Distribution of ranks and plotting positions: the first failure among 1000 via chains

Premises and notation

I put n units on test at the same moment and under the same stress. Their lifetimes T_1, …, T_n are independent and share one cumulative distribution function F(t) = P(T ≤ t), which is continuous in t. I call F the parent. Each failure is recorded at the time it happens, and the sorted times are t_(1) ≤ t_(2) ≤ … ≤ t_(n).

A failure plot needs a height for each point t_(i). The height I want is F(t_(i)), but F is unknown, and since t_(i) is random, F(t_(i)) is a random number as well. I call it the rank U_(i) = F(t_(i)). A plotting position p_i is a fixed number that I put in its place. The problems below find the distribution of U_(i), draw candidates for p_i from it, and then treat the first failure of a set of via chains.

P is a probability, E a mean value, ln the natural logarithm, and C(n,k) = n!/(k!(n−k)!). A median is a value that the random quantity stays at or below with probability 1/2.

Problem 1. Removing the parent

Show that U = F(T) is uniformly distributed on the interval from 0 to 1, whatever the continuous parent, and that U_(i) is the i-th smallest of n independent uniform numbers.

Solution. I fix u with 0 < u < 1 and look for the event F(T) ≤ u in terms of T. Let t_u be the largest time at which F(t) = u. Such a time exists: F is continuous and runs from 0 to 1, so it takes the value u, and since it tends to 1 > u at late times, the set of times with F(t) = u is bounded and closed.

F never decreases. Hence t ≤ t_u implies F(t) ≤ u. For t > t_u I have F(t) ≥ u, and equality is excluded because t_u was the largest time with that value, so F(t) > u. The events F(T) ≤ u and T ≤ t_u are therefore the same, and

P(U ≤ u) = P(T ≤ t_u) = F(t_u) = u.

This is the uniform distribution. The argument allows F to have flat stretches, so F needs no inverse.

The n numbers F(T_1), …, F(T_n) are independent because the lifetimes are. Since F never decreases, it keeps the order of the lifetimes: F(t_(1)) ≤ F(t_(2)) ≤ … ≤ F(t_(n)). So U_(i) is the i-th smallest of n independent uniform numbers. The parent has dropped out, and whatever I derive for U_(i) holds for a Weibull parent, a lognormal parent or any other continuous one.

Problem 2. The distribution of the i-th rank

Find the distribution function and the density of U_(i).

Solution. The i-th smallest number lies at or below u when at least i of the n numbers do. Each does so with probability u, independently of the others, so the count is binomial:

P(U_(i) ≤ u) = Σ_{k=i}^{n} C(n,k) u^k (1−u)^(n−k).

I differentiate term by term. The term with index k gives

k C(n,k) u^(k−1) (1−u)^(n−k) − (n−k) C(n,k) u^k (1−u)^(n−k−1).

Two identities of the binomial coefficients bring both parts to one form: k C(n,k) = n C(n−1,k−1) and (n−k) C(n,k) = n C(n−1,k). With

A_k = n C(n−1,k−1) u^(k−1) (1−u)^(n−k) for k ≤ n, and A_(n+1) = 0,

the derivative of the term is A_k − A_(k+1). The sum from k = i to n telescopes to A_i. The density is therefore

g_i(u) = n!/((i−1)!(n−i)!) · u^(i−1) (1−u)^(n−i), 0 < u < 1.

The Beta(a,b) distribution has a density proportional to u^(a−1) (1−u)^(b−1). Comparing exponents gives a = i and b = n−i+1, so

U_(i) follows Beta(i, n−i+1).

As a small case I take the middle one of three units. Then g_2(u) = 6u(1−u), which is symmetric about 1/2. For the first of n units, g_1(u) = n(1−u)^(n−1), which for n ≥ 2 is largest at u = 0 and falls from there.

Problem 3. Mean and variance

Compute the mean and the variance of U_(i). How does the relative scatter depend on i?

Solution. The density g_i integrates to 1, which hands me the integral

∫_0^1 u^(i−1) (1−u)^(n−i) du = (i−1)!(n−i)!/n!.

For the r-th moment I need the same integral with u^(i+r−1) in place of u^(i−1). Replacing i by i+r and n by n+r leaves n−i unchanged, so

E[U_(i)^r] = n!/((i−1)!(n−i)!) · (i+r−1)!(n−i)!/(n+r)! = n!(i+r−1)!/((i−1)!(n+r)!).

For r = 1 and r = 2 this is

E[U_(i)] = i/(n+1),
E[U_(i)²] = i(i+1)/((n+1)(n+2)).

The variance is the second moment minus the square of the first:

Var U_(i) = i/(n+1) · [(i+1)/(n+2) − i/(n+1)].

Over the common denominator (n+1)(n+2), the bracket has the numerator (i+1)(n+1) − i(n+2) = n+1−i. Hence

Var U_(i) = i(n−i+1)/((n+1)²(n+2)).

The means are evenly spaced: on average the n ranks cut the interval from 0 to 1 into n+1 equal pieces. This gives the first candidate for a plotting position, the mean rank p_i = i/(n+1).

Dividing the standard deviation by the mean, I get

√((n−i+1)/(i(n+2))).

This falls as i grows. For i = 1 it is √(n/(n+2)), which tends to 1 for large n. Adding units to the test lowers the mean of the first rank, but it does not lower its relative scatter.

Problem 4. Medians

Find the median of the first and of the last rank, relate the medians of opposite ranks, and decide whether the first rank has its median below or above its mean.

Solution. Let m_i be the median of U_(i). It is unique because g_i is positive between 0 and 1. The first rank exceeds u when all n numbers do, so P(U_(1) > u) = (1−u)^n. Setting this to 1/2 gives

m_1 = 1 − 2^(−1/n).

The last rank is at or below u when all n numbers are, with probability u^n, so m_n = 2^(−1/n).

These two add up to 1, and the same holds for each opposite pair. If U is uniform, so is 1−U, and the reflection turns the i-th smallest number into the i-th largest. So U_(i) has the same distribution as 1 − U_(n+1−i), and

m_i + m_(n+1−i) = 1.

For the comparison with the mean I ask how often the first rank stays at or below 1/(n+1):

P(U_(1) ≤ 1/(n+1)) = 1 − (n/(n+1))^n = 1 − (1+1/n)^(−n).

By the binomial theorem (1+1/n)^n starts with 1 + n·(1/n) = 2, and for n ≥ 2 further positive terms follow. The probability is therefore greater than 1/2, and the median lies below the mean. For large n it tends to 1 − 1/e = 0.632. If I plot the first failure at its mean rank, the plotted point is thus more often too high than too low.

Problem 5. A short formula for the median ranks

For 1 < i < n the median solves a polynomial equation of degree n. Construct a formula linear in i that respects the symmetry of Problem 4 and fits the first rank for large n. Compare it with the medians for n = 10.

Solution. I write p_i = (i−a)/c and demand p_i + p_(n+1−i) = 1. The sum is (n+1−2a)/c, so c = n+1−2a and

p_i = (i−a)/(n+1−2a).

The mean rank is the member with a = 0. The simple fraction i/n does not belong to the family, since its opposite values add up to (n+1)/n.

To fix a, I look at the first rank. From m_1 = 1 − e^(−(ln 2)/n) it follows that n·m_1 tends to ln 2 for large n, because (1−e^(−x))/x tends to 1 as x tends to 0. The formula gives n·p_1 = n(1−a)/(n+1−2a), which tends to 1−a. Agreement requires a = 1 − ln 2 = 0.307. Rounded to one decimal this is 0.3, and the formula becomes

p_i = (i − 0.3)/(n + 0.4).

For n = 10 I solve P(U_(i) ≤ u) = 1/2 numerically with the sum of Problem 2 and set the results beside the formula:

i = 1: median 0.06697, formula 0.06731
i = 2: median 0.1623, formula 0.1635
i = 3: median 0.2586, formula 0.2596
i = 4: median 0.3551, formula 0.3558
i = 5: median 0.4517, formula 0.4519

In these five rows the two agree to better than one percent. The upper five ranks follow by symmetry: each has the same absolute difference as its partner below and a larger median, so its relative difference is smaller still.

The rounding of a leaves a trace at the first rank. For large n the ratio p_1/m_1 tends to (1−0.3)/ln 2, so the formula ends up 0.99 % above the median. For i = 1 I can avoid this by using 1 − 2^(−1/n) directly.

Problem 6. What a Weibull plot does to the first rank

A Weibull parent F(t) = 1 − exp(−(t/η)^β), with scale η > 0 and shape β > 0, becomes a straight line when y = ln(−ln(1−F)) is drawn against ln t. Find the distribution of the ordinate y_(1) of the first failure. Which plotting position reproduces its median, and which its mean?

Solution. Inserting the parent gives y = β ln t − β ln η, which is the straight line. For the first failure I define

Z = −n ln(1 − U_(1)).

Then Z > z means U_(1) > 1 − e^(−z/n), and by Problem 4 this has probability (e^(−z/n))^n = e^(−z). So Z is exponentially distributed with mean 1 for every n, and

y_(1) = ln Z − ln n.

The median is simple. If h is a strictly increasing function, then h(U) ≤ h(m) happens exactly when U ≤ m. Medians therefore pass through h unchanged: the median of y_(1) is the ordinate of m_1, namely ln(ln 2) − ln n. The median rank keeps its meaning on any plotting scale that increases strictly with F.

The mean needs an integral. With the gamma function Γ and Euler's constant γ,

E[ln Z] = ∫_0^∞ ln z · e^(−z) dz = Γ′(1) = −γ,
E[(ln Z)²] = Γ″(1) = γ² + π²/6.

So y_(1) has mean −γ − ln n and variance π²/6. The variance does not depend on n: a larger sample pushes the first point down the plot without making its height any more certain.

The position whose ordinate equals the mean ordinate satisfies −n ln(1−p) = e^(−γ), so p = 1 − exp(−e^(−γ)/n). In terms of −n ln(1−p), this position has the value 0.561 and the median rank has ln 2 = 0.693. The mean rank 1/(n+1) has n ln(1+1/n), which tends to 1 for large n. The three positions answer three different questions about the same random rank.

Problem 7. From chains to vias

Now let each unit be a chain of m vias in series. All vias have independent lifetimes with one continuous distribution function G, and a chain fails with its first via. Find the distribution of V = G(t_(1)), the failure probability of a single via up to the time of the first chain failure.

Solution. A chain survives when all its vias do:

1 − F(t) = (1 − G(t))^m.

Hence V = 1 − (1 − U_(1))^(1/m). The event V > v is the event U_(1) > 1 − (1−v)^m, so

P(V > v) = ((1−v)^m)^n = (1−v)^(mn).

This is the law of the first rank among mn units. It has to be so, because the first chain to fail contains the first via to fail among all mn. The results of Problems 3 and 4 carry over with mn in place of n: V has the mean 1/(mn+1) and the median 1 − 2^(−1/(mn)).

I can get the median by a second route. Inserting m_1 into the map gives 1 − (2^(−1/n))^(1/m) = 1 − 2^(−1/(mn)), the same value. The mean does not follow that route. For one chain of two vias the mean of V is 1/3, whereas inserting the mean chain rank 1/2 gives 1 − 1/√2 = 0.293. When I move between chain level and via level, I therefore carry the median along and compute the mean afresh.

Problem 8. The first failure in 1000 via chains

A test holds n = 1000 chains of m = 200 vias each, under the premises of Problem 7. The first chain fails at t_(1).
(a) What is the failure probability F(t_(1)) of a chain at that moment, and where should the point be plotted?
(b) Give limits that enclose F(t_(1)) with a probability α = 0.05 left out on each side.
(c) What does the point say about single vias?
(d) For a model parent of Weibull form with an assumed shape β = 2, estimate the scale η in units of t_(1).

Solution. (a) By Problem 2 the rank follows Beta(1, n). Its characteristic values are

mean 1/(n+1): 0.0999 %
standard deviation: 0.0998 %
median 1 − 2^(−1/n): 0.0693 %
short formula (1 − 0.3)/(n + 0.4): 0.0700 %

I plot the point at the median, 0.0693 %. The true value F(t_(1)) is then as likely to lie above the point as below it. At the mean rank the plotted point would be too high with probability 0.632, from the expression in Problem 4.

(b) From P(U_(1) > u) = (1−u)^n the lower limit satisfies (1−u)^n = 1−α and the upper one (1−u)^n = α:

lower: 1 − (1−α)^(1/n) = 0.00513 %
upper: 1 − α^(1/n) = 0.299 %

They enclose F(t_(1)) with probability 0.9, and their ratio is 58.3. Neither (a) nor (b) has used a form of the parent beyond its continuity.

Does a test with more chains narrow the relative uncertainty of the first rank? The plot shows the mean and the median of U_(1) and the limits of (b) against the number n of chains, with α = 0.05 held fixed on each side. On the logarithmic scales all four curves fall nearly in parallel, so a larger test moves the first rank down but leaves the ratio of its limits almost unchanged.

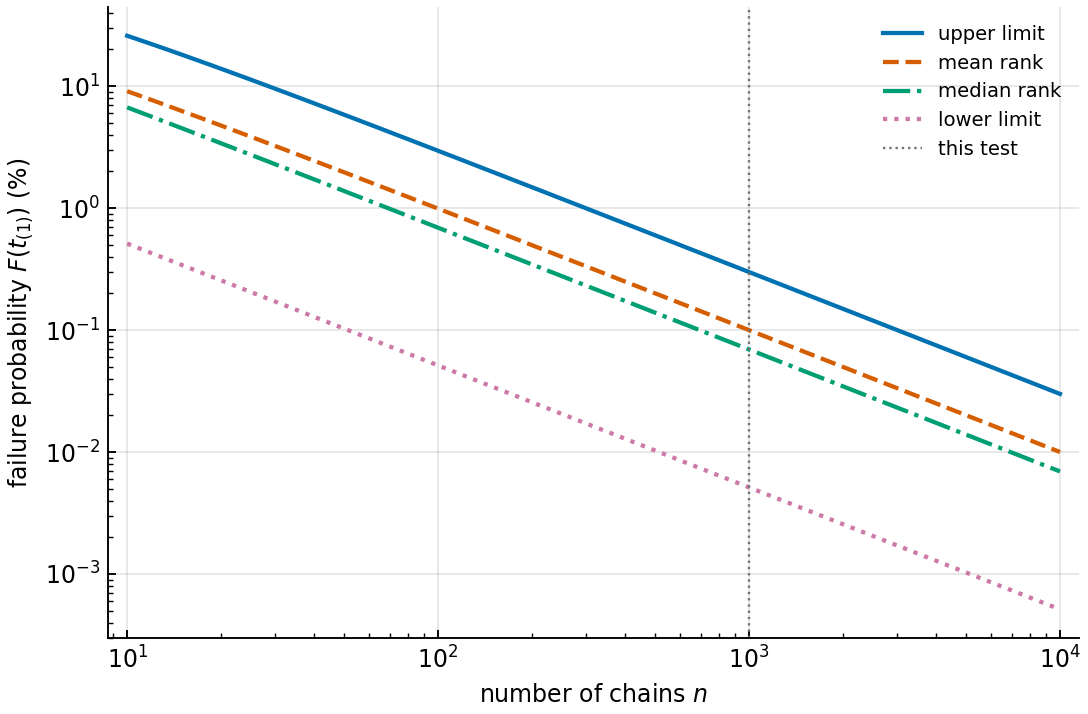

(c) The test contains mn vias, and by Problem 7 the median of V is 1 − 2^(−1/(mn)). That is 3.47 failed vias per million at the time t_(1).

(d) For the Weibull parent, Z = n(t_(1)/η)^β, so

η = t_(1) (n/Z)^(1/β).

Z is random and cannot be read from the test. Each plotting position amounts to a choice of its value:

mean rank, Z = n ln(1+1/n): η/t_(1) = 31.6
median rank, Z = ln 2: η/t_(1) = 38.0
mean ordinate, Z = e^(−γ): η/t_(1) = 42.2

The estimate from the median rank falls below the true η in half of all such tests. The one from the mean rank falls below it with probability 0.632, the same number as in (a), because a point plotted too high makes the model population look shorter-lived. The third estimate has a logarithm whose mean equals ln η.

The limits of (b) carry over in the same way. With Z between −ln(1−α) and −ln α, the ratio η/t_(1) lies between 18.3 and 140 with probability 0.9. These values belong to the model with its assumed shape.

The via level closes the chain. From 1 − G = (1−F)^(1/m) the via parent is again of Weibull form with the same β, and its scale is η m^(1/β). The median rank thus puts the via scale at (mn/ln 2)^(1/β) = 537 times t_(1), which is what I get by treating the test as mn single vias and plotting the first failure at their median rank.